# Limits and scaling of the first-order transition in the 2-4-6 potential

## 1. Potential, premises and scales

A uniform, uniaxial ferroelectric memory oxide is described by the free-energy density

$$F(P,T)=\tfrac12 a(T-T_0)P^2-\tfrac14 bP^4+\tfrac16 cP^6 ,\qquad a,b,c>0 .$$

Here $P$ is the polarisation and $b$ is the magnitude of the quartic coefficient, whose negative sign is written out. The coefficients $a$, $b$, $c$ and the temperature $T_0$ are constants, and $F$ is measured from the state $P=0$. The field conjugate to $P$ is $E=\partial F/\partial P$, and the states below are taken at $E=0$. The inverse susceptibility is $\chi^{-1}=\partial E/\partial P=\partial^2F/\partial P^2$, so that $\chi$ carries the unit of a permittivity. The entropy density belonging to $F$ is $S=-\partial F/\partial T=-aP^2/2$.

Take energy density, polarisation and temperature as independent units, written $[F]$, $[P]$ and $[T]$. Then

$$[a]=[F][P]^{-2}[T]^{-1},\qquad [b]=[F][P]^{-4},\qquad [c]=[F][P]^{-6}.$$

The matrix of these exponents has determinant 2, so $a$, $b$ and $c$ fix one scale for each unit:

$$P_s^2=\frac bc,\qquad F_s=\frac{b^3}{c^2},\qquad T_s=\frac{b^2}{ac}.$$

With $p=P/P_s$, $f=F/F_s$ and $\tau=(T-T_0)/T_s$ the potential becomes

$$f=\tfrac12\tau p^2-\tfrac14p^4+\tfrac16p^6 .$$

The zero-field state therefore depends on the single group $\tau=ac(T-T_0)/b^2$. The inverse susceptibility has the scale $F_s/P_s^2=b^2/c$, and its reduced form is $k=\partial^2f/\partial p^2$.

## 2. Stationary states and the transition

For $p\neq0$ the condition $\partial f/\partial p=0$ reads $\tau-p^2+p^4=0$. Its solutions are

$$p_\pm^2=\tfrac12\pm s,\qquad s=\sqrt{\tfrac14-\tau}.$$

Inserting $\tau=p^2-p^4$ into the second derivative gives $k=2p^2(2p^2-1)$. The branch $p_+$ is thus a minimum for $\tau<1/4$. The branch $p_-$, which exists for $0<\tau<1/4$, is a maximum. At $p=0$ the curvature is $k=\tau$, so the disordered state is a minimum for $\tau>0$.

Coexistence requires $f(p_+)=0$ in addition to stationarity:

$$\tau-p^2+p^4=0,\qquad \tfrac12\tau-\tfrac14p^2+\tfrac16p^4=0 .$$

Subtracting twice the second equation from the first leaves $-p^2/2+2p^4/3=0$. Hence $p^2=3/4$ and $\tau=3/16$. Because $p_+$ is stationary, $df(p_+)/d\tau=p_+^2/2>0$. The ordered minimum therefore lies below the disordered state for $\tau<3/16$ and above it for $3/16<\tau<1/4$. In the original variables,

$$T_c-T_0=\frac{3b^2}{16ac},\qquad P^2(T_c)=\frac{3b}{4c},\qquad T_+=T_0+\frac{b^2}{4ac},$$

where $T_+$ is the superheating limit of the ordered state. The supercooling limit of the disordered state is $T_0$. The entropy density rises on heating through $T_c$ by

$$\Delta S=\tfrac12aP^2(T_c)=\frac{3ab}{8c}.$$

At $T_c$ the ordered curvature is $k=2\cdot\frac34\cdot\frac12=\frac34$, and the disordered curvature is $k=\frac3{16}$. Thus $\chi^{-1}$ equals $a(T_c-T_0)$ on the disordered side and $4a(T_c-T_0)$ on the ordered side.

The exponents with which these quantities scale are as follows.

| Quantity | power of $a$ | power of $b$ | power of $c$ |
|---|---:|---:|---:|
| $T_c-T_0$ and $T_+-T_0$ | −1 | 2 | −1 |
| $P^2(T_c)$ | 0 | 1 | −1 |
| $\Delta S$ | 1 | 1 | −1 |
| $\chi^{-1}$ at $T_c$, either side | 0 | 2 | −1 |

As $b\to0$ at fixed $a$ and $c$, the three characteristic temperatures merge quadratically, while $P^2(T_c)$ and $\Delta S$ vanish linearly. The ratios $(T_+-T_0)/(T_c-T_0)=4/3$ and $\chi^{-1}_{\rm ord}/\chi^{-1}_{\rm dis}=4$ at $T_c$ keep their values.

## 3. Temperature regimes of the ordered state

### Near the superheating limit

With $\tau=1/4-s^2$, the order parameter and the curvature are

$$p_+^2=\tfrac12+s,\qquad k=2s+4s^2 .$$

Since $s^2=ac(T_+-T)/b^2$, this means

$$P^2=\frac{b}{2c}+\sqrt{\frac{a(T_+-T)}{c}},\qquad
\chi^{-1}=2b\sqrt{\frac{a(T_+-T)}{c}}+4a(T_+-T).$$

The polarisation stays finite at $T_+$, while $\chi^{-1}$ vanishes as a square root. In both expressions the first and second terms are equal at $s=1/2$, which is $T=T_0$. At $T_c$, where $s=1/4$, the linear term in $\chi^{-1}$ is half the square-root term.

### Around $T_0$

Expansion of the square root in $\tau$ gives

$$p_+^2=1-\tau-\tau^2+O(\tau^3),\qquad k=2-6\tau-2\tau^2+O(\tau^3).$$

The branch point of $s$ lies at $\tau=1/4$, so these series converge for $|\tau|<1/4$. Their leading terms are $P^2=b/c$ and $\chi^{-1}=2b^2/c$.

### Far below $T_0$

Set $\theta=T_0-T>0$ and $u=-\tau=ac\theta/b^2$. For $u\gg1$,

$$p_+^2=\sqrt u+\tfrac12+\frac1{8\sqrt u}+\dots,\qquad k=4u+2\sqrt u+1+\dots .$$

The leading terms are the tricritical laws $P^4=a\theta/c$ and $\chi^{-1}=4a\theta$. The first does not contain $b$, and the second contains neither $b$ nor $c$. In both series the leading term equals its first correction at $u=1/4$. This is also the boundary of convergence, because the expansion variable of the square root is $1/(4u)$. The crossover temperature is therefore

$$T_\times=T_0-\frac{b^2}{4ac},$$

the mirror image of $T_+$ about $T_0$.

The full order parameter follows the expansion around $T_0$ at small $u$ and approaches the corrected tricritical law at large $u$, lying between the two forms throughout. Plotted is $p_+^2$ against $u$ on logarithmic axes, with each limiting form taken to its first correction and the crossover $u=1/4$ marked. In these reduced variables the curves hold for any fixed positive $a$, $b$ and $c$.

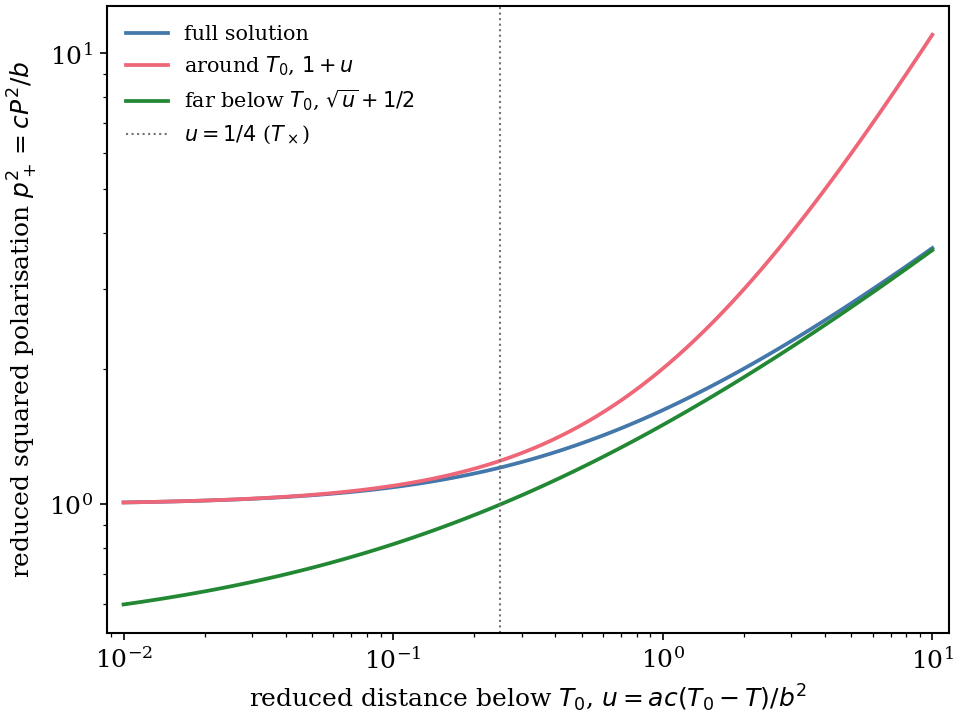

## 4. Barriers between the phases

Differentiating at stationary $p$ gives $df(p_\pm)/d\tau=p_\pm^2/2$. The barrier out of the ordered state, $w_{\rm ord}=f(p_-)-f(p_+)$, thus obeys $dw_{\rm ord}/d\tau=-s$. It vanishes at $\tau=1/4$, and integration yields

$$w_{\rm ord}=\tfrac23s^3,\qquad 0<\tau<\tfrac14 .$$

The barrier out of the disordered state is $w_{\rm dis}=f(p_-)$. It vanishes at $\tau=0$, so

$$w_{\rm dis}=\frac{\tau}{4}-\frac1{24}+\frac{s^3}{3}
=\frac{\tau^2}{4}+\frac{\tau^3}{6}+O(\tau^4).$$

The barrier thus closes with exponent 3/2 at the superheating limit and with exponent 2 at the supercooling limit. At $T_c$ both barriers equal $1/96$, which is an energy density

$$W_c=\frac{b^3}{96c^2}.$$

For a volume $V$ that switches uniformly, the barrier energy is $VW_c$. It equals $k_BT_c$ at the crossover volume $V_\times=96c^2k_BT_c/b^3$.

## 5. Small and large coefficients at fixed temperature

Below $T_0$, changing one coefficient at fixed $\theta$ moves $u=ac\theta/b^2$. The two limiting forms are

$$u\ll1:\quad P^2\simeq\frac bc+\frac{a\theta}{b},\qquad \chi^{-1}\simeq\frac{2b^2}{c}+6a\theta ,$$

$$u\gg1:\quad P^2\simeq\sqrt{\frac{a\theta}{c}}+\frac{b}{2c},\qquad \chi^{-1}\simeq4a\theta+2b\sqrt{\frac{a\theta}{c}} .$$

The condition $u=1/4$ locates the crossover for each coefficient.

| Varied coefficient | Small value | Large value | Crossover |
|---|---|---|---|
| $a$ | $u\ll1$ | $u\gg1$ | $a=b^2/(4c\theta)$ |
| $b$ | $u\gg1$ | $u\ll1$ | $b=2\sqrt{ac\theta}$ |
| $c$ | $u\ll1$ | $u\gg1$ | $c=b^2/(4a\theta)$ |

Above $T_0$, at fixed $t=T-T_0>0$, the boundary is the transition itself, $\tau=3/16$. The equilibrium state is ordered if $b>4\sqrt{act/3}$, or equivalently if $a<3b^2/(16ct)$ or $c<3b^2/(16at)$. Deep inside this region, $\tau\ll1$ and $P^2\simeq b/c-at/b$. Outside it, $P=0$ and $\chi^{-1}=at$.

## 6. Latent heat and the second group

The latent heat per volume, $L=T_c\Delta S$, contains the absolute temperature and so brings in $T_0$ as a further parameter. The additional group is

$$g=\frac{T_c-T_0}{T_0}=\frac{3b^2}{16acT_0},$$

and the latent heat becomes

$$L=\frac{3abT_0}{8c}(1+g)=\frac{3abT_0}{8c}+\frac{9b^3}{128c^2}.$$

For $g\ll1$ the first term leads and $g$ is its relative correction. For $g\gg1$ the second term leads and $1/g$ is its relative correction. The crossover $g=1$ means $T_c=2T_0$.

| Varied coefficient | Small value | Large value | Crossover |
|---|---|---|---|
| $a$ | $L\to9b^3/(128c^2)$ | $L\propto a$ | $a=3b^2/(16cT_0)$ |
| $b$ | $L\propto b$ | $L\propto b^3$ | $b=4\sqrt{acT_0/3}$ |
| $c$ | $L\propto c^{-2}$ | $L\propto c^{-1}$ | $c=3b^2/(16aT_0)$ |

The same group decides whether the tricritical crossover lies at positive temperature: $T_\times>0$ requires $b^2/(4ac)<T_0$, which is $g<3/4$.

## 7. Numbers for a model memory oxide

The model oxide has the assumed parameters $a=$ 10⁶ J m C⁻² K⁻¹, $b=$ 2 × 10⁹ J m⁵ C⁻⁴, $c=$ 3 × 10¹⁰ J m⁹ C⁻⁶ and $T_0=$ 600 K. The following values are results of this model.

| Quantity | Value |
|---|---:|
| Temperature scale $T_s$ | 133 K |
| Tricritical crossover $T_\times$ | 566.7 K |
| Transition temperature $T_c$ | 625.0 K |
| Superheating limit $T_+$ | 633.3 K |
| Polarisation of the ordered state at $T_c$ | 0.224 C m⁻² |
| Entropy jump $\Delta S$ | 25000 J m⁻³ K⁻¹ |
| Latent heat $L$ | 1.56 × 10⁷ J m⁻³ |
| $\chi/\varepsilon_0$ at $T_c$, disordered side | 4520 |
| $\chi/\varepsilon_0$ at $T_c$, ordered side | 1130 |
| Barrier density $W_c$ | 9.26 × 10⁴ J m⁻³ |
| Crossover volume $V_\times$ | 93.2 nm³ |

The second group is $g=$ 0.0417, so the latent heat lies on the small-$g$ side of its crossover.

At 300 K the first group is $u=$ 2.25, which exceeds $1/4$ and places the oxide on the tricritical side. The leading law gives $P=$ 0.3162 C m⁻². Including the correction $b/(2c)$ in $P^2$ gives 0.3651 C m⁻², and the full solution gives 0.3725 C m⁻².